\section*{Ohmic contacts and the bias bounds on the quasi-Fermi potentials}

In steady drift-diffusion, both quasi-Fermi potentials lie between the smallest and the largest applied contact voltage. The premises are recombination of the form $R=r(np-n_i^2)$ with $r\ge 0$, ohmic contacts and insulated sides. I want to know what the word ``ohmic'' does here. My finding is that the bounds survive a contact with a finite exchange velocity, but that in the model diode below, at a forward bias of 0.7 V and an assumed exchange velocity of 10⁷ cm/s, the electron potential stops more than half the bias below its upper bound.

\section*{Conventions}

I write $V_T=k_BT/q$ with $q>0$, use Boltzmann statistics with a uniform $n_i$, and define the potentials by
\begin{equation}
n=n_i\,e^{(\psi-\varphi_n)/V_T},\qquad p=n_i\,e^{(\varphi_p-\psi)/V_T}.
\label{eq:dens}
\end{equation}
The current densities and the steady balances are
\begin{equation}
\mathbf J_n=-q\mu_n n\nabla\varphi_n,\quad
\mathbf J_p=-q\mu_p p\nabla\varphi_p,\quad
\nabla\!\cdot\mathbf J_n=qR,\quad
\nabla\!\cdot\mathbf J_p=-qR .
\label{eq:dd}
\end{equation}
The device is connected, the mobilities are positive, and the potentials are bounded and regular enough for integration by parts. Contact $k$ carries the voltage $V_k$. I call the largest of these $M$ and the smallest $m$. The outward normal is $\boldsymbol\nu$. An ohmic contact imposes $\varphi_n=\varphi_p=V_k$, and an insulated side imposes $\mathbf J_n\cdot\boldsymbol\nu=\mathbf J_p\cdot\boldsymbol\nu=0$.

\section*{Where the assumption enters}

Let $u=\max(\varphi_n-M,0)$ and $w=\max(\varphi_p-M,0)$. I multiply the electron balance by $u$ and the hole balance by $w$, integrate by parts and add:
\begin{equation}
q\!\int\!\left(\mu_n n|\nabla u|^2+\mu_p p|\nabla w|^2\right)dV
=q\!\int\! R\,(u-w)\,dV-\oint\left(u\,\mathbf J_n+w\,\mathbf J_p\right)\cdot\boldsymbol\nu\,dA .
\label{eq:energy}
\end{equation}
From \eqref{eq:dens}, $np-n_i^2=n_i^2\left(e^{(\varphi_p-\varphi_n)/V_T}-1\right)$, so $R$ is zero or has the sign of $\varphi_p-\varphi_n$. The difference $u-w$ is zero or has the opposite sign. The volume term on the right is therefore not positive.

What remains is the surface term. It vanishes on insulated sides because the normal currents do. On ohmic contacts it vanishes because $u=w=0$ there. This is the place where I use the assumption. The left side of \eqref{eq:energy} is then both non-negative and non-positive, so $u$ and $w$ are constant, and their contact values make them zero. The upper bound follows.

The ohmic condition also does a second job: it makes both potentials reach $V_k$ at each contact, so both bounds are attained. That second job is the one which fails below.

\section*{Dropping it: a finite exchange velocity}

I replace the ohmic condition by carrier exchange at finite velocities $S_n,S_p>0$:
\begin{equation}
\mathbf J_n\cdot\boldsymbol\nu=-qS_n(n-n_k),\qquad
\mathbf J_p\cdot\boldsymbol\nu=qS_p(p-p_k),
\label{eq:robin}
\end{equation}
where the reference densities belong to the contact voltage at the local electrostatic potential,
\begin{equation}
n_k=n_i\,e^{(\psi-V_k)/V_T},\qquad p_k=n_i\,e^{(V_k-\psi)/V_T}.
\end{equation}
The ohmic case is the limit of infinite velocities at bounded current.

Where $u>0$ on a contact, $\varphi_n>M\ge V_k$, hence $n<n_k$ and $\mathbf J_n\cdot\boldsymbol\nu>0$. Where $w>0$, $p>p_k$ and $\mathbf J_p\cdot\boldsymbol\nu>0$. The surface term in \eqref{eq:energy}, with its minus sign, is again not positive. So $u$ and $w$ are constant and the surface term is zero. A positive constant would make the surface term strictly negative, so both constants vanish.

For the lower bound I take $a=\max(m-\varphi_n,0)$ and $b=\max(m-\varphi_p,0)$, multiply the balances by $-a$ and $-b$, and get
\begin{equation}
q\!\int\!\left(\mu_n n|\nabla a|^2+\mu_p p|\nabla b|^2\right)dV
=q\!\int\! R\,(b-a)\,dV+\oint\left(a\,\mathbf J_n+b\,\mathbf J_p\right)\cdot\boldsymbol\nu\,dA .
\end{equation}
Where $a>0$ on a contact, $n>n_k$ and the normal electron current is negative; where $b>0$, $p<p_k$ and the normal hole current is negative. Both terms on the right are again not positive. Thus
\begin{equation}
m\le\varphi_n\le M,\qquad m\le\varphi_p\le M
\end{equation}
holds for the contacts \eqref{eq:robin} too. The correction to the interval is zero. The correction to the values reached inside it is a separate question, and for that I need a solution.

\section*{The diode model}

I take a one-dimensional silicon diode at 300 K with the n contact at 0 and the p contact at $V=$ 0.7 V. The Shockley--Read--Hall lifetime is $\tau=$ 10⁻⁶ s for both carriers, with a midgap level:
\begin{equation}
R=\frac{np-n_i^2}{\tau(n+p+2n_i)} .
\end{equation}
The neutral p region runs from the depletion edge $x=0$ to the contact $x=W$. My premises are:
\begin{itemize}
\item the p region has uniform doping $N_A$ and weak injection, so $p=N_A$ and $n+2n_i$ is dropped beside $N_A$ in the denominator;
\item electrons move by diffusion there, with $D=\mu_nV_T$;
\item $\varphi_p=V$ throughout the p region, and $\varphi_n=0$ from the n contact to $x=0$;
\item hole injection into the n side and recombination in the depletion layer are left out of the current.
\end{itemize}
With $n_0=n_i^2/N_A$ and the excess $N=n-n_0$, the balance becomes
\begin{equation}
D\,N''=\frac{N}{\tau},\qquad
N(0)=N_0=n_0\left(e^{V/V_T}-1\right),\qquad
-D\,N'(W)=S\,N(W).
\label{eq:bvp}
\end{equation}
The last condition is \eqref{eq:robin} with $S=S_n$, since $\varphi=V$ and $p=N_A$ give $n_k=n_0$.

With $L=\sqrt{D\tau}$ the solution is
\begin{equation}
N(x)=\frac{N_0}{K}\left[\cosh\frac{W-x}{L}+\frac{SL}{D}\sinh\frac{W-x}{L}\right],\qquad
K=\cosh\frac WL+\frac{SL}{D}\sinh\frac WL .
\label{eq:sol}
\end{equation}
At the contact the bracket equals 1, so $N(W)=N_0/K$. All of the contact physics sits in the single number $K>1$.

\section*{The gap below the upper bound}

In the p region \eqref{eq:dens} gives $n=n_0e^{(V-\varphi_n)/V_T}$. Since $N$ falls with $x$, $\varphi_n$ rises with $x$ and has its maximum at the contact. The gap between the bound and that maximum is
\begin{equation}
\delta=V-\varphi_n(W)=V_T\ln\!\left[1+\frac{e^{V/V_T}-1}{K}\right].
\label{eq:gap}
\end{equation}
It is positive at every finite $S$ and tends to zero as $S\to\infty$, which recovers the ohmic value.

The first correction is the term in $1/S$. Expanding \eqref{eq:gap} at fixed $V$ gives
\begin{equation}
\delta_1=V_T\,\frac{v}{S}\left(e^{V/V_T}-1\right),\qquad
v=\frac{D}{L\sinh(W/L)} .
\label{eq:first}
\end{equation}
Here $v$ is the electron flux into an ohmic contact divided by $N_0$. The expansion parameter is not $v/S$ but $v/S$ multiplied by the injection factor $e^{V/V_T}-1$. The reason is that the potential measures the logarithm of $n/n_0$, and an excess that is small beside $N_0$ can be huge beside $n_0$.

Equation \eqref{eq:gap} can be rearranged into a form that needs no expansion:
\begin{equation}
\varphi_n(W)=-V_T\ln\!\left[\frac1K+\left(1-\frac1K\right)e^{-V/V_T}\right].
\label{eq:phi}
\end{equation}
The bracket is larger than $1/K$ and larger than $e^{-V/V_T}$. So there are two upper limits at once:
\begin{equation}
\varphi_n(W)<V,\qquad \varphi_n(W)<V_T\ln K .
\label{eq:two}
\end{equation}
The first is the bias bound. The second does not contain the bias. Differentiating \eqref{eq:phi},
\begin{equation}
\frac{d\varphi_n(W)}{dV}=\frac{K-1}{K-1+e^{V/V_T}} ,
\label{eq:slope}
\end{equation}
so once $e^{V/V_T}$ exceeds $K-1$ by a large factor, further bias raises the bound and leaves the electron potential at the contact where it was. The limits do not commute: at fixed $V$, $S\to\infty$ gives $\varphi_n(W)\to V$; at fixed $S$, $V\to\infty$ gives $\varphi_n(W)\to V_T\ln K$.

\section*{How large it is at the stated bias}

I assume an electron mobility of 1000 cm$^2$/(V\,s), a p region of width 0.001 cm and an exchange velocity $S=$ 10⁷ cm/s. The numbers that follow belong to this model. They give $V_T=$ 0.0259 V, $L=$ 0.00508 cm, $v=$ 2.57 × 10⁴ cm/s and $K=$ 390. The doping and $n_i$ cancel from \eqref{eq:phi}, so I don't need them yet.

The first correction \eqref{eq:first} comes out as $\delta_1=$ 3.82 × 10⁷ V. That exceeds the applied bias, while the proven bounds allow a gap no larger than $V$. The linear term is useless here, although $v/S$ is 0.00257. For $\delta_1$ to fall to $V_T$, $S$ would have to reach 1.48 × 10¹⁶ cm/s.

The closed form \eqref{eq:phi} gives the actual size:
\begin{equation}
\varphi_n(W)=\text{0.154 V},\qquad
\delta=\text{0.546 V}.
\end{equation}
The gap is more than half of the bias. The bias-free limit $V_T\ln K$ lies above $\varphi_n(W)$ by 1.8 × 10⁻¹¹ V, and the slope \eqref{eq:slope} is 6.8 × 10⁻¹⁰. The diode is deep in the regime where the contact value ignores the bias.

To see the dependence on the contact, I keep everything else and assume two further velocities:

\begin{center}
\begin{tabular}{llll}
$S$ (cm/s) & $K$ & $\varphi_n(W)$ (V) & $\delta$ (V)\\
\hline
10⁵ & 4.91 & 0.0412 & 0.659\\
10⁷ & 390 & 0.154 & 0.546\\
10⁹ & 3.89 × 10⁴ & 0.273 & 0.427
\end{tabular}
\end{center}

For $S\gg v\cosh(W/L)$, $K$ tends to $S/v$. As long as $K\ll e^{V/V_T}$ as well, each further decade of $S$ closes the gap by $V_T\ln 10=$ 0.0595 V. 

At each finite $S$ the electron potential at the contact first rises with the bias and then levels off, at a higher value for a larger $S$, while the ohmic value keeps rising. The curves show $\varphi_n(W)$ from \eqref{eq:phi} against $V$ for the three velocities of the table, with $W=$ 0.001 cm, $\tau=$ 10⁻⁶ s, $\mu_n=$ 1000 cm$^2$/(V\,s) and a temperature of 300 K held fixed. The vertical distance from a curve to the ohmic line is the gap $\delta$.

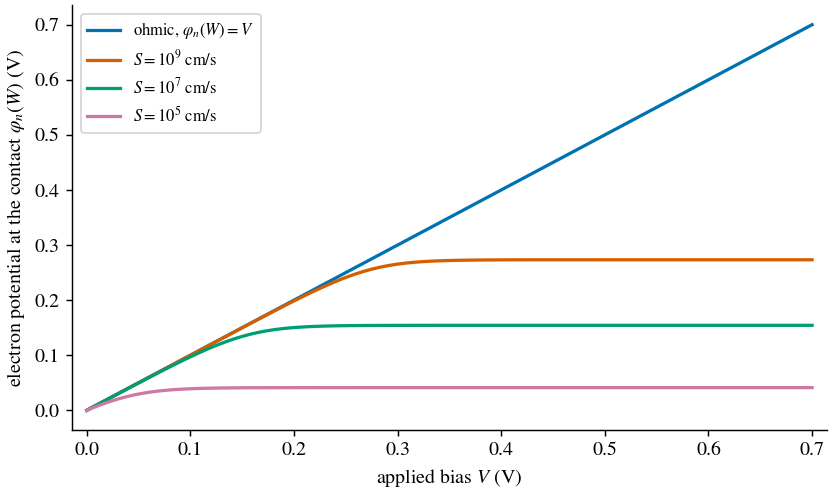

\section*{Can the electrons reach the ohmic value?}

I ask what it takes to bring $\varphi_n(W)$ within one $V_T$ of the bound. Setting $\delta=V_T$ in \eqref{eq:gap} gives
\begin{equation}
S_1=v\left[\frac{e^{V/V_T}-1}{e-1}-\cosh\frac WL\right],
\label{eq:s1}
\end{equation}
which is 8.59 × 10¹⁵ cm/s. The mean outward velocity of the electrons at the contact is the flux divided by the density, $S(1-n_0/n)$. At $\delta=V_T$ this is
\begin{equation}
\bar u_1=S_1\left(1-e^{-1}\right),
\end{equation}
or 5.43 × 10¹⁵ cm/s. It exceeds the speed of light, 3.00 × 10¹⁰ cm/s. Within this model, no contact with a physical exit velocity brings the minority potential that close to the ohmic value at this bias.

\section*{What the lifetime contributes}

The lifetime enters through $L$. As $\tau\to\infty$ at fixed $W$, $D$ and $S$,
\begin{equation}
K\to K_\infty=1+\frac{SW}{D} .
\end{equation}
The stated lifetime raises the limit $V_T\ln K$ by $V_T\ln(K/K_\infty)=$ 1.67 × 10⁻⁴ V over this value. Here $W/L$ is 0.197, so most electrons cross the p region before they recombine, and the gap is set by the contact and by diffusion.

\section*{The majority carriers, and a check of the premises}

For this I need densities. I take the band gap 1.12 eV at 300 K (compiled value, Wing 2021) and assume a geometric mean of the two effective densities of states, $N_{cv}=$ 2.5 × 10¹⁹ cm$^{-3}$, an acceptor density $N_A=$ 10¹⁷ cm$^{-3}$ and a hole mobility of 300 cm$^2$/(V\,s). Then
\begin{equation}
n_i=N_{cv}\,e^{-E_g/(2k_BT)}
\end{equation}
is 9.78 × 10⁹ cm$^{-3}$. The injected density is $N_0=$ 5.50 × 10¹⁴ cm$^{-3}$, or 0.00550 of the doping, which agrees with the premise of weak injection.

The current magnitude follows from the slope of \eqref{eq:sol} at $x=0$:
\begin{equation}
J=\frac{qDN_0}{L}\;\frac{\sinh(W/L)+(SL/D)\cosh(W/L)}{K},
\end{equation}
which is 2.30 A/cm$^2$. Electron and hole currents point the same way in the p region, so the hole current is nowhere larger than $J$. The drop of $\varphi_p$ across the region is then at most $JW/(q\mu_pN_A)=$ 4.79 × 10⁻⁴ V. This is less than a tenth of $V_T$, consistent with the flat $\varphi_p$ I assumed.

With $S_p=S$ and $p_k=N_A$ at the contact, \eqref{eq:robin} puts the hole potential below $V$ by at most
\begin{equation}
\delta_p=-V_T\ln\!\left(1-\frac{J}{qSN_A}\right),
\end{equation}
which is 3.71 × 10⁻⁷ V. The same exchange velocity that leaves the electrons more than half the bias away from the bound holds the holes to it within this tiny amount. The contrast comes from the reference densities: the flux is compared with $SN_A$ for holes and with $Sn_0$ for electrons.

\section*{The same contact in the discretised problem}

I also want the bounds on the mesh. Let $\psi_i$ and $\varphi_i$ be the electrostatic and electron potentials at node $i$, $h$ the edge length, $\Delta=(\psi_j-\psi_i)/V_T$ and $B(z)=z/(e^z-1)$. The Scharfetter--Gummel electron current density from $i$ to $j$ is
\begin{equation}
J_{ij}=\frac{qD}{h}\left[n_jB(\Delta)-n_iB(-\Delta)\right]
=\frac{qDn_i^{\mathrm{int}}}{h}\,e^{\psi_j/V_T}B(\Delta)\left[e^{-\varphi_j/V_T}-e^{-\varphi_i/V_T}\right],
\label{eq:sg}
\end{equation}
where $n_i^{\mathrm{int}}$ is the intrinsic density and $n_i$, $n_j$ are nodal densities. The second form uses $B(-\Delta)=e^{\Delta}B(\Delta)$. Since $B>0$, $J_{ij}$ has the sign of $\varphi_i-\varphi_j$. The hole current has the corresponding property by exchange of the carriers.

Multiplying each box balance by its nodal $u_i$ and summing turns the gradient term of \eqref{eq:energy} into $\sum A_{ij}J_{ij}(u_i-u_j)$ over the edges. This is non-negative if all face areas satisfy $A_{ij}\ge0$. Recombination and contact exchange, evaluated at the nodes, keep the signs found above. If the edges with $A_{ij}>0$ connect every node to a contact node, both bias bounds hold on the mesh for any edge length. In the contact box I replace the fixed electron potential by the outward current density $-qS_n(n_i-n_k)$. The bounds remain, and the contact value of $\varphi_n$ becomes part of the solution.